FOCK'S MAPPING AND THE MOMENTUM DISTRIBUTION OF A HYDROGENIC SHELL

1. Premises and conventions

(a) One nonrelativistic electron moves in the Coulomb field of a point nucleus of charge Ze. Spin and external fields are left out. The relative coordinate is 𝐫, its conjugate momentum is 𝐩, their lengths are r and p, and μ is the reduced mass.

(b) Units: ħ = μ = e²/(4πε₀) = 1. The units of speed, momentum and energy are then αc, μαc and μα²c², with α the fine-structure constant. The Hamiltonian is H = p²/2 − Z/r.

(c) A bound state is normalizable, has finite mean kinetic energy, and has energy E = −p₀²/2 with p₀ > 0.

(d) The momentum wave function is φ(𝐩) = (2π)^(−3/2) ∫ exp(−i𝐩·𝐫) ψ(𝐫) d³r.

(e) A shell is the set of all states of one energy. It is statistically mixed if its density operator is the projector on the shell divided by the shell's dimension: equal populations, no coherences.

2. The equation in momentum space

Transform the potential with a convergence factor exp(−εr):

∫ exp(−i𝐪·𝐫 − εr) d³r/r = (4π/q) ∫₀^∞ exp(−εr) sin(qr) dr = 4π/(q² + ε²).

Let ε → 0. By the convolution theorem, −Zψ/r transforms into −Z(2π)⁻³ ∫ 4π φ(𝐩′) d³p′/|𝐩 − 𝐩′|². Multiplying the Schrödinger equation by 2 gives

(p² + p₀²) φ(𝐩) = (Z/π²) ∫ φ(𝐩′) d³p′/|𝐩 − 𝐩′|².   (1)

3. Stereographic projection

Define the scale factor w and the four-component vector u by

w = 2p₀/(p² + p₀²),   u = (w𝐩, p₀w − 1).   (2)

Put p = p₀ tan(χ/2) with 0 ≤ χ < π. Then

wp = sin χ,   p₀w = 1 + cos χ,   dχ/dp = w.   (3)

Hence u = (sin χ 𝐩/p, cos χ) lies on the unit sphere S³ in four dimensions. The origin 𝐩 = 0 maps to the pole χ = 0, and p → ∞ to the opposite pole. The projection depends on the energy through p₀.

Surface element. With dω the solid angle of 𝐩, (3) gives

dΩ = sin²χ dχ dω = w³p² dp dω = w³ d³p.   (4)

The total area is 4π ∫₀^π sin²χ dχ = 2π².

Distances. For two points, (2) gives

|u − u′|² = 2 − 2u·u′ = 2p₀(w + w′) − 2ww′(p₀² + 𝐩·𝐩′).

By the definition of w, 2p₀(w + w′) = ww′(p² + p′² + 2p₀²). Therefore

|u − u′|² = ww′ |𝐩 − 𝐩′|².   (5)

Wave function. Define Φ on the sphere by

φ(𝐩) = √p₀ w² Φ(u).   (6)

Insert (4)–(6) in (1) and cancel √p₀. The left side becomes 2p₀wΦ(u). On the right the powers of w′ cancel, since w′²·w′⁻³·w′ = 1, and one factor w remains. Dividing by 2p₀w,

Φ(u) = [Z/(2π²p₀)] ∫ Φ(u′) dΩ′/|u − u′|².   (7)

This is Fock's equation. Its kernel and measure are unchanged by every orthogonal transformation of four-space, so its symmetry group contains O(4).

From (4) and (6), ∫|Φ|² dΩ = ∫|φ|² (p² + p₀²) d³p/(2p₀²). Premise (c) thus means that Φ is square integrable on S³.

4. Spectrum and degeneracy

Write a point of four-space as X = Ru, with R = |X|. A spherical harmonic Q of degree k = 0, 1, 2, … is a function on S³ for which R^k Q is a homogeneous harmonic polynomial. By the standard theorem on spherical harmonics, different degrees are orthogonal, and together they span the square-integrable functions on S³.

The four-dimensional Laplacian is

∇² = R⁻³ ∂/∂R (R³ ∂/∂R) + Λ/R²,

where Λ acts on the angles. So ∇²(R^k Q) = 0 means ΛQ = −k(k + 2)Q. The product k(k + 2) is unchanged by k → −k − 2, so R^(−k−2) Q is harmonic too, for R > 0.

The case k = 0 shows that 1/R² is harmonic away from the origin. The flux of its gradient through a sphere is (−2/R³)(2π²R³) = −4π². Hence ∇²(1/R²) = −4π² δ⁴(X), and

U(X) = ∫ Q(u′) dΩ′/|X − u′|²

is the potential of a single layer on S³. It is harmonic off the sphere, continuous across it, and vanishes at infinity. By Gauss's theorem ∂U/∂R jumps by −4π²Q on passing outward. These conditions fix U: the difference of two solutions is harmonic everywhere and vanishes at infinity, so it is zero by Liouville's theorem.

Try U = A R^k Q inside and U = A R^(−k−2) Q outside. The jump condition reads −(k + 2)A − kA = −4π², so A = 2π²/(k + 1). At R = 1,

∫ Q(u′) dΩ′/|u − u′|² = [2π²/(k + 1)] Q(u).   (8)

Set n = k + 1 and expand Φ in harmonics. By (7) and (8), each coefficient of degree n − 1, multiplied by 1 − Z/(np₀), must vanish. A nonzero solution therefore consists of harmonics of a single degree, with

p₀ = Z/n,   E = −Z²/(2n²),   n = 1, 2, 3, …   (9)

Completeness of the harmonics excludes further bound states.

Count the solutions. There are (k + 1)(k + 2)(k + 3)/6 monomials of degree k in four variables. The Laplacian maps the homogeneous polynomials of degree k onto those of degree k − 2. Its null space thus has dimension

[(k + 1)(k + 2)(k + 3) − (k − 1)k(k + 1)]/6 = (k + 1)² = n².   (10)

This is the degeneracy of shell n.

5. Basis and normalization

The projection preserves the direction of 𝐩, and the Fourier transform commutes with rotations. An ordinary normalized spherical harmonic Y_lm of that direction therefore carries the orbital quantum numbers l and m. On a function f(χ)Y_lm,

Λ = (1/sin²χ) ∂/∂χ (sin²χ ∂/∂χ) − l(l + 1)/sin²χ.

Put f = (sin χ)^l g(t) with t = cos χ. Then ΛQ = −k(k + 2)Q becomes

(1 − t²)g″ − (2l + 3)t g′ + (k − l)(k + l + 2)g = 0.

This is Gegenbauer's equation. Its polynomial solution is C_j^(λ)(t), with λ = l + 1 and degree j = k − l ≥ 0. Using the Gegenbauer norm integral, an orthonormal basis is

Q_nlm = f_nl(χ) Y_lm,
f_nl = N_nl (sin χ)^l C_(n−l−1)^(l+1)(cos χ),
N_nl² = 2^(2l+1) n (l!)² (n − l − 1)!/[π (n + l)!].   (11)

Here l = 0, …, n − 1, and Σ(2l + 1) = n² agrees with (10). For l = 0, f_n0 = √(2/π) sin(nχ)/sin χ.

Normalization must be carried back to momentum space. For two states a and b of one shell, (3), (4) and (6) give

∫ φ_a* φ_b d³p = ∫ (1 + cos χ) Φ_a* Φ_b dΩ.   (12)

Under u → −u each Φ gains the factor (−1)^k, so their product is even, while cos χ is odd. The cos χ term integrates to zero. The mapping thus preserves scalar products within a shell, and the functions φ_nlm = √p₀ w² Q_nlm are orthonormal.

6. Addition theorem and shell average

Define

K(u, u′) = Σ_lm Q_nlm(u) Q_nlm*(u′).

A rotation of four-space preserves dΩ and maps the harmonics of one degree among themselves. It acts on the basis as a unitary matrix and leaves K unchanged. So K is a function of the angle γ between u and u′.

Rotate u′ to the pole χ = 0, so that u has χ = γ. The factor (sin χ)^l removes all terms with l > 0. The remaining function is Q_n00 = sin(nχ)/(√2 π sin χ), with value n/(√2 π) at the pole. Hence the addition theorem:

K = n sin(nγ)/(2π² sin γ).   (13)

As γ → 0 it gives Σ_lm |Q_nlm(u)|² = n²/(2π²), the same at every point of the sphere.

By premise (e) the momentum density is ρ_n = (1/n²) Σ_lm |φ_nlm|². With (6) this is p₀w⁴/(2π²), that is,

ρ_n(p) = 8p₀⁵/[π²(p² + p₀²)⁴],   p₀ = Z/n.   (14)

Under premises (a)–(e), this holds for every n ≥ 1. The density is isotropic, and all shells share one shape in the variable x = p/p₀.

7. Consequences

The distribution of the magnitude p is P = 4πp²ρ_n:

P dp = 32x² dx/[π(1 + x²)⁴] = (2/π)(1 + cos χ) sin²χ dχ.   (15)

Its derivative vanishes where 1 + x² = 4x², so the most probable momentum is p₀/√3. Integration over χ gives the probability of a momentum below p:

F = [χ − sin χ cos χ + (2/3) sin³χ]/π,   χ = 2 arctan x.   (16)

In particular F = 1/2 + 2/(3π) at p = p₀.

The substitution y = x² turns the moments into Euler beta integrals B:

⟨p^s⟩ = (16/π) p₀^s B((s + 3)/2, (5 − s)/2),   −3 < s < 5.   (17)

Thus ⟨1⟩ = 1, ⟨p⟩ = 8p₀/(3π), ⟨p²⟩ = p₀² and ⟨p⁴⟩ = 5p₀⁴. The mean kinetic energy is p₀²/2 = −E, as the virial theorem requires.

For a single subshell, (11) and the integrand of (12) give instead

P_nl dp = (1 + cos χ) f_nl² sin²χ dχ,   (18)

and P = Σ_l (2l + 1)P_nl/n².

8. The classical microcanonical distribution

Take a classical ensemble with phase-space density proportional to δ(E − H), at the same energy E = −p₀²/2. At fixed 𝐩 the argument of the delta function vanishes at r₁ = 2Z/(p² + p₀²). Its radial derivative there has magnitude Z/r₁². Hence

∫ δ(E − p²/2 + Z/r) d³r = 4πr₁⁴/Z = 64πZ³/(p² + p₀²)⁴.   (19)

The normalization of (14) shows that ∫ d³p/(p² + p₀²)⁴ = π²/(8p₀⁵). The integral of (19) over momentum is therefore 8π³Z³/p₀⁵. Dividing (19) by it,

ρ_cl(p) = 8p₀⁵/[π²(p² + p₀²)⁴] = ρ_n(p).   (20)

The quantum shell average and the classical microcanonical momentum density coincide at each energy (9). No limit of large n has been taken.

9. Illustration: hydrogen with n = 20 in a plasma

Take Z = 1 and a plasma with Maxwellian electrons at k_BT = 1 eV. The model assumes that the plasma mixes the shell statistically, as in (e), and leaves its states those of the isolated atom. The numbers below are results of this model.

The shell holds 400 orbital states, bound by 34.0 meV. In ordinary units p₀ = μαc/n = 9.96 × 10⁻²⁶ kg m/s. The speed v = p/μ of the electron relative to the proton has these characteristic values:

most probable, from (15): 63.2 km/s
median, from F = 1/2 in (16): 80.7 km/s
mean, from (17): 92.8 km/s
root mean square, v₀ = p₀/μ: 109 km/s

At p = p₀/2, adding the 20 subshell terms (18) with weights (2l + 1)/n² gives p₀P = 1.04304. The closed form (15) gives 1.04304.

The probability of p < p₀ is 0.712 for the mixed shell. By (18) it is 0.819 for l = 0 and 0.562 for l = n − 1. These lie on either side of the shell value, so the result depends on how the subshells are populated.

The plot below shows the probability of a momentum below p against x = p/p₀ at n = 20, from (16) for the mixed shell and from the integral of (18) for l = 0 and l = n − 1. The l = 0 curve starts to rise at small momenta and climbs in small steps, flat at each node of the wave function, while the l = n − 1 curve rises steeply in a narrow range around p₀. The smooth curve of the mixed shell is the same for every n and, by (20), is also that of the classical microcanonical ensemble.

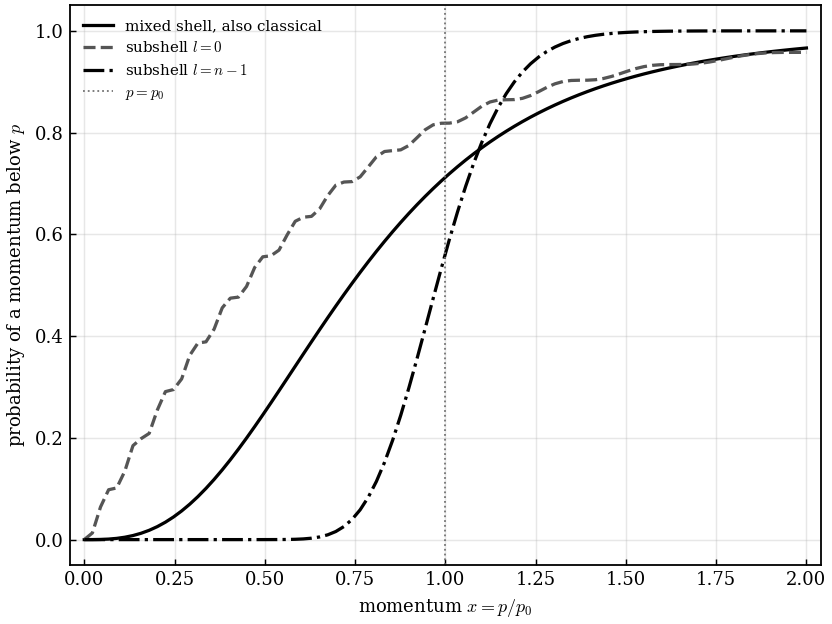

The most probable speed of the free electrons is v_T = √(2k_BT/mₑ) = 593 km/s, with mₑ the electron mass. This corresponds to x = v_T/v₀ = 5.42. By (16), the bound electron of the mixed shell moves faster than v_T with probability 1 − F = 3.95 × 10⁻⁴.